# Optical refrigeration: cooling efficiency and break-even

A solid cools under laser light when the luminescence it sends out carries more power than it absorbs from the pump. The seven problems below turn this energy balance into conditions on purity, pump frequency and temperature. The last one applies them to a model of a high-purity Yb-doped silica fibre.

**Conventions**

- $\nu$ is the pump frequency, $\lambda=c/\nu$ its vacuum wavelength and $I$ the pump intensity. $k$ is Boltzmann's constant.
- $\alpha_r$ is the resonant absorption coefficient of the luminescent centres. $\alpha_b$ is the background absorption coefficient, and all power absorbed this way becomes heat. Scattering is not part of $\alpha_b$.
- $W_r$ and $W_{nr}$ are the radiative and nonradiative decay rates of an excited centre.
- $\eta_e$ is the fraction of emitted photons that escape. The rest is reabsorbed by the centres, not by the background.
- $\nu_f$ is the mean frequency of the escaping photons, averaged over photon number.
- $\eta_c$ is the net power extracted from the solid divided by the absorbed pump power. Positive $\eta_c$ means cooling.

All results are for the steady state.

## Problem 1: The energy balance

Excited centres have density $n$. Derive $\eta_c$ from the balance of excitations and the balance of energy.

### Solution

Resonant absorption creates $\alpha_r I/h\nu$ excitations per volume and time. Radiative decay removes $W_r n$, of which reabsorption returns $(1-\eta_e)W_r n$. Hence

$$\frac{dn}{dt}=\frac{\alpha_r I}{h\nu}-(\eta_e W_r+W_{nr})\,n .$$

In the steady state

$$n=\frac{\alpha_r I/h\nu}{\eta_e W_r+W_{nr}} .$$

The escaping luminescence carries away the power density

$$\eta_e W_r n\,h\nu_f=\eta_{ext}\,\alpha_r I\,\frac{\nu_f}{\nu},\qquad
\eta_{ext}=\frac{\eta_e W_r}{\eta_e W_r+W_{nr}} .$$

Here $\eta_{ext}$ is the external quantum efficiency: the number of escaping photons per resonantly absorbed pump photon.

The absorbed power density is $(\alpha_r+\alpha_b)I$. Subtracting it from the escaping power density and dividing by it gives

$$\boxed{\;\eta_c=\eta_{ext}\,\eta_{abs}\,\frac{\nu_f}{\nu}-1,\qquad \eta_{abs}=\frac{1}{1+\alpha_b/\alpha_r}\;}$$

The absorption efficiency $\eta_{abs}$ is the share of absorbed pump power that reaches the centres.

## Problem 2: Break-even and the pump window

(a) A spectrometer gives the escaping power per unit wavelength, $S(\lambda')$. Find $\lambda_f=c/\nu_f$ from it.

(b) Write the condition $\eta_c>0$ as a limit on the pump wavelength, on $\alpha_b$ and on $W_{nr}$.

(c) Show that cooling cannot continue to arbitrarily long pump wavelengths if $\alpha_b>0$ stays fixed and $\lambda\alpha_r\to0$ there.

### Solution

(a) The photon rate per unit wavelength is $S\lambda'/hc$. The mean photon energy is total power divided by total photon rate:

$$h\nu_f=\frac{hc\int S\,d\lambda'}{\int\lambda' S\,d\lambda'}\quad\Rightarrow\quad
\lambda_f=\frac{\int\lambda' S\,d\lambda'}{\int S\,d\lambda'} .$$

So the power-weighted mean wavelength gives the photon-weighted mean frequency.

(b) Since $\nu_f/\nu=\lambda/\lambda_f$, the condition $\eta_c>0$ can be solved for each quantity in turn:

$$\lambda>\frac{\lambda_f}{\eta_{ext}\eta_{abs}},\qquad
\alpha_b<\kappa\,\alpha_r,\qquad
W_{nr}<\eta_e W_r\left(\eta_{abs}\frac{\nu_f}{\nu}-1\right),$$

with the abbreviation

$$\kappa=\eta_{ext}\frac{\nu_f}{\nu}-1 .$$

The first form is implicit, because $\eta_{abs}$ depends on $\lambda$ through $\alpha_r$. The second shows that a positive $\kappa$ is necessary: the centres must cool by themselves before any background absorption can be tolerated.

(c) From $\eta_{ext}\le1$ and $\eta_{abs}\le\alpha_r/\alpha_b$ follows

$$\eta_c+1\le\frac{\alpha_r}{\alpha_b}\frac{\lambda}{\lambda_f}\to0 .$$

Thus $\eta_c\to-1$: the absorbed power ends as heat. Cooling is confined to a range of wavelengths with a long-wave end.

## Problem 3: Boltzmann loss of the pump absorption

Model a centre by four nondegenerate levels. Levels 0 and 1 form the ground manifold, with spacing $\delta E_g$. Levels 2 and 3 form the excited manifold, with spacing $\delta E_u$. Each manifold is in thermal equilibrium within itself at temperature $T$. The pump drives the transition $1\to2$, the one of lowest energy. Each excited level emits photons to levels 0 and 1 at equal rates, the total rate is the same for levels 2 and 3, and all four lines escape with equal probability.

Find $\alpha_r(T)$ at low intensity and $\nu_f(T)$. Let $N_t$ be the density of centres and $\sigma$ the cross-section of the transition $1\to2$.

### Solution

At low intensity nearly every centre is in the ground manifold. The fraction in level 1 is

$$p_1=\frac{e^{-\delta E_g/kT}}{1+e^{-\delta E_g/kT}}=\frac{1}{1+e^{\delta E_g/kT}} ,$$

so in the limit $I\to0$

$$\alpha_r=\frac{\alpha_0}{1+e^{\delta E_g/kT}},\qquad \alpha_0=\sigma N_t .$$

Level 2 emits photons of energy $h\nu$ and $h\nu+\delta E_g$ equally often, with mean $h\nu+\delta E_g/2$. Emission from level 3 adds $\delta E_u$, and level 3 holds the fraction $1/(1+e^{\delta E_u/kT})$ of the excited centres. Therefore

$$h\nu_f=h\nu+\frac{\delta E_g}{2}+\frac{\delta E_u}{1+e^{\delta E_u/kT}} .$$

Both results fall on cooling. The absorption tends to zero as $T\to0$, while $h\nu_f$ tends to $h\nu+\delta E_g/2$.

## Problem 4: The minimum temperature

Take the centre of Problem 3 with $\eta_{ext}$, $\alpha_b$ and $\alpha_0$ independent of temperature. Show that cooling has a single threshold temperature, and bound it from above by a closed formula.

### Solution

In $\eta_c$ the factors $\eta_{abs}$ and $\nu_f/\nu$ both increase with $T$. So $\eta_c$ increases with $T$ and crosses zero at most once. If it does, the crossing is $T_{min}$, with cooling above it and heating below it.

Now drop the positive term with $\delta E_u$ from $h\nu_f$. This lowers $\eta_c$ at every temperature, so the new crossing $T_b$ lies above $T_{min}$. Define

$$\kappa_0=\eta_{ext}\left(1+\frac{\delta E_g}{2h\nu}\right)-1 .$$

The simplified break-even condition $\alpha_b=\kappa_0\alpha_r$ reads

$$\frac{\alpha_b}{\alpha_0}\left(1+e^{\delta E_g/kT_b}\right)=\kappa_0 ,$$

and its solution is

$$\boxed{\;T_{min}<T_b=\frac{\delta E_g}{k\,\ln\!\left(\kappa_0\alpha_0/\alpha_b-1\right)}\;}$$

A finite positive $T_b$ requires $\kappa_0\alpha_0>2\alpha_b$. Purity enters through a logarithm, because the pump absorption falls exponentially with $1/T$.

## Problem 5: Break-even in a semiconductor

In a semiconductor layer with carrier density $N$, let the recombination rate per volume be $AN+BN^2+CN^3$. The three terms are nonradiative, radiative and Auger recombination. A fraction $\eta_e$ of the radiative photons escapes and the rest recreates carriers.

(a) Find the density that maximises $\eta_{ext}$, and the maximum.

(b) The pump photon energy lies $kT$ below the mean emission energy, and $\eta_{abs}=1$. Which values of $A$ allow cooling?

(c) Evaluate the limit at 300 K for a model layer with assumed $B$ = 4 × 10⁻¹⁰ cm³/s, $C$ = 4 × 10⁻³⁰ cm⁶/s, $\eta_e$ = 0.2 and $h\nu_f$ = 1.4 eV.

### Solution

(a) The argument of Problem 1 gives

$$\eta_{ext}=\frac{\eta_e B N^2}{AN+\eta_e B N^2+CN^3}
=\left[1+\frac{A/N+CN}{\eta_e B}\right]^{-1} .$$

The sum $A/N+CN$ is smallest where its two terms are equal, so

$$N_{opt}=\sqrt{A/C},\qquad
\eta_{ext}^{max}=\frac{1}{1+2\sqrt{AC}/(\eta_e B)} .$$

(b) Let $x=kT/h\nu_f<1$. Then $\nu_f/\nu=1/(1-x)$, and cooling needs $\eta_{ext}^{max}>1-x$. This is equivalent to $2\sqrt{AC}/(\eta_e B)<x/(1-x)$, or

$$A<A_{max}=\frac{(\eta_e B)^2}{4C}\left(\frac{x}{1-x}\right)^2 .$$

To leading order in $x$ this becomes

$$A<\frac{(\eta_e B)^2}{4C}\left(\frac{kT}{h\nu_f}\right)^2 .$$

Since $x<x/(1-x)$, the shorter condition is sufficient for cooling at $N_{opt}$.

(c) Here $x$ = 0.0185. The limit is $A_{max}$ = 1.42 × 10⁵ s⁻¹, and the leading-order form gives 1.36 × 10⁵ s⁻¹. The nonradiative lifetime $1/A$ must exceed 7.06 × 10⁻⁶ s. At the limit, $N_{opt}$ = 1.88 × 10¹⁷ cm⁻³.

## Problem 6: How hard to pump

Return to the four-level centre. A stronger pump delivers more photons but lowers the resonant absorption coefficient. Take equal cross-sections $\sigma$ for absorption $1\to2$ and stimulated emission $2\to1$, and let $\eta_e$ and $\alpha_b$ be independent of intensity. Find the intensity that extracts the most power per volume.

### Solution

Let $n$ be the density of excited centres. Level 2 holds the fraction

$$p_2=\frac{1}{1+e^{-\delta E_u/kT}}$$

of them. The net resonant absorption coefficient is

$$\alpha_r=\sigma\left[p_1(N_t-n)-p_2 n\right] .$$

The steady state of Problem 1 requires $\alpha_r I/h\nu=(\eta_e W_r+W_{nr})n$. Eliminating $n$ gives

$$\alpha_r(I)=\frac{\alpha_{r0}}{1+I/I_s},\qquad
\alpha_{r0}=p_1\sigma N_t,\qquad
I_s=\frac{h\nu\,(\eta_e W_r+W_{nr})}{\sigma(p_1+p_2)} .$$

The extracted power density is $q=\eta_c(\alpha_r+\alpha_b)I=(\kappa\alpha_r-\alpha_b)I$. With $y=I/I_s$,

$$q=I_s\left(\frac{\kappa\alpha_{r0}\,y}{1+y}-\alpha_b\,y\right) .$$

Setting $dq/dy=0$ gives $\kappa\alpha_{r0}/(1+y)^2=\alpha_b$. For $\kappa\alpha_{r0}>\alpha_b$ the solution is positive, and it is a maximum because $dq/dy$ decreases with $y$:

$$I_{opt}=I_s\left(\sqrt{\frac{\kappa\alpha_{r0}}{\alpha_b}}-1\right),\qquad
q_{max}=\alpha_b I_s\left(\sqrt{\frac{\kappa\alpha_{r0}}{\alpha_b}}-1\right)^2 .$$

## Problem 7: A high-purity Yb-doped silica fibre

Model the Yb centres in the fibre core by the four levels above. All values in the table are assumed parameters of the model.

| Quantity | Assumed value |
|---|---|
| Pump wavelength $\lambda$ | 1035 nm |
| Ground spacing $\delta E_g$ | 50 meV |
| Excited spacing $\delta E_u$ | 40 meV |
| Yb density $N_t$ | 10²⁰ cm⁻³ |
| Cross-section $\sigma$ | 10⁻²⁰ cm² |
| Radiative rate $W_r$ | 1000 s⁻¹ |
| Nonradiative rate $W_{nr}$ | 6 s⁻¹ |
| Escape fraction $\eta_e$ | 0.9 |
| Background absorption $D$ | 0.01 dB/m |
| Core area | 8 × 10⁻⁷ cm² |

The fibre is at 300 K, and the pump intensity is uniform over the core.

(a) Find $\eta_c$ at low intensity.

(b) How much background absorption and how much nonradiative decay could the fibre tolerate?

(c) Find $T_{min}$ at low intensity, with $\eta_{ext}$, $\alpha_b$ and $\alpha_0$ independent of temperature. What does a tenfold smaller $\alpha_b$ do to the bound $T_b$?

(d) Find the largest cooling power per length at 300 K.

### Solution

(a) A loss of $D$ decibels per length means $\alpha_b=(\ln10/10)\,D$, here 0.00230 m⁻¹. Problem 3 gives $p_1$ = 0.126 and $\alpha_{r0}$ = 12.6 m⁻¹. The three factors of the efficiency are

- $\eta_{ext}$ = 0.99338,
- $\eta_{abs}$ = 0.999818,
- $\nu_f/\nu$ = 1.0267, which corresponds to $\lambda_f$ = 1008.1 nm.

Together they give $\eta_c$ = 0.0197. The sign is positive: the model fibre cools.

(b) Problem 2 gives two limits, each with the other parameters held fixed:

- The background absorption must stay below $\kappa\alpha_{r0}$ = 0.252 m⁻¹, which is 1.09 dB/m.
- The nonradiative rate must stay below 23.9 s⁻¹.

These are the two purity requirements. One concerns heat from absorbed pump light, the other heat from excited Yb centres.

(c) With $\kappa_0$ = 0.0141 and $\alpha_0$ = 100 m⁻¹, the closed formula gives $T_b$ = 90.4 K. Solving $\eta_c=0$ with the full $\nu_f(T)$ gives $T_{min}$ = 90.2 K, below the bound as required.

With a tenfold smaller $\alpha_b$ the bound becomes 66.5 K. At finite intensity saturation reduces $\alpha_r$ and hence $\eta_c$, so a stronger pump cannot cool at or below $T_{min}$.

(d) The saturation intensity is $I_s$ = 1.83 × 10⁴ W/cm². Problem 6 gives $I_{opt}/I_s$ = 9.46, which means a pump power of 0.138 W in the core. The largest extracted power density is $q_{max}$ = 37.6 W/cm³. Multiplied by the core area, it gives a cooling power of 0.00301 W per metre of fibre at the point where the pump has this power.

At this intensity $\eta_c$ = 0.0180, less than the low-intensity value in (a). The most efficient operation and the largest cooling power therefore occur at different pump intensities.

The efficiency only falls as the pump grows stronger, whereas the cooling power first rises to its maximum at $I/I_s$ = 9.46 and then falls. The plot shows $\eta_c$ relative to its low-intensity limit and $q$ relative to $q_{max}$, for the model fibre at 300 K with a background absorption of 0.01 dB/m. Both curves reach zero at the same intensity, $I/I_s$ = 108, beyond which the pump heats the fibre.

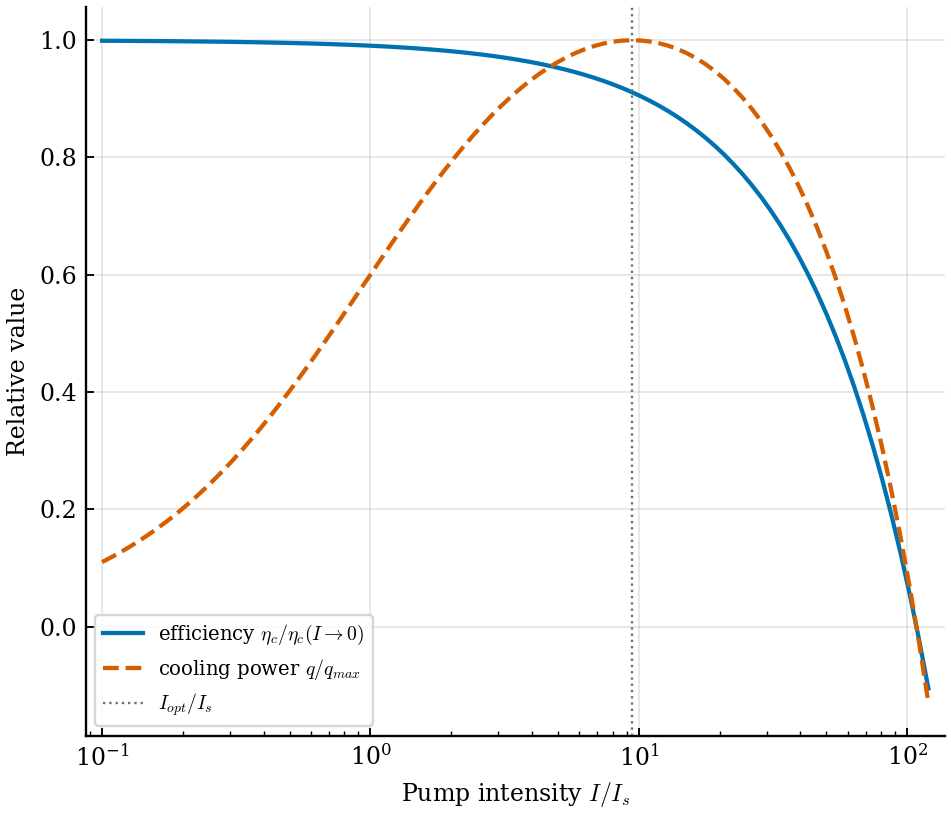

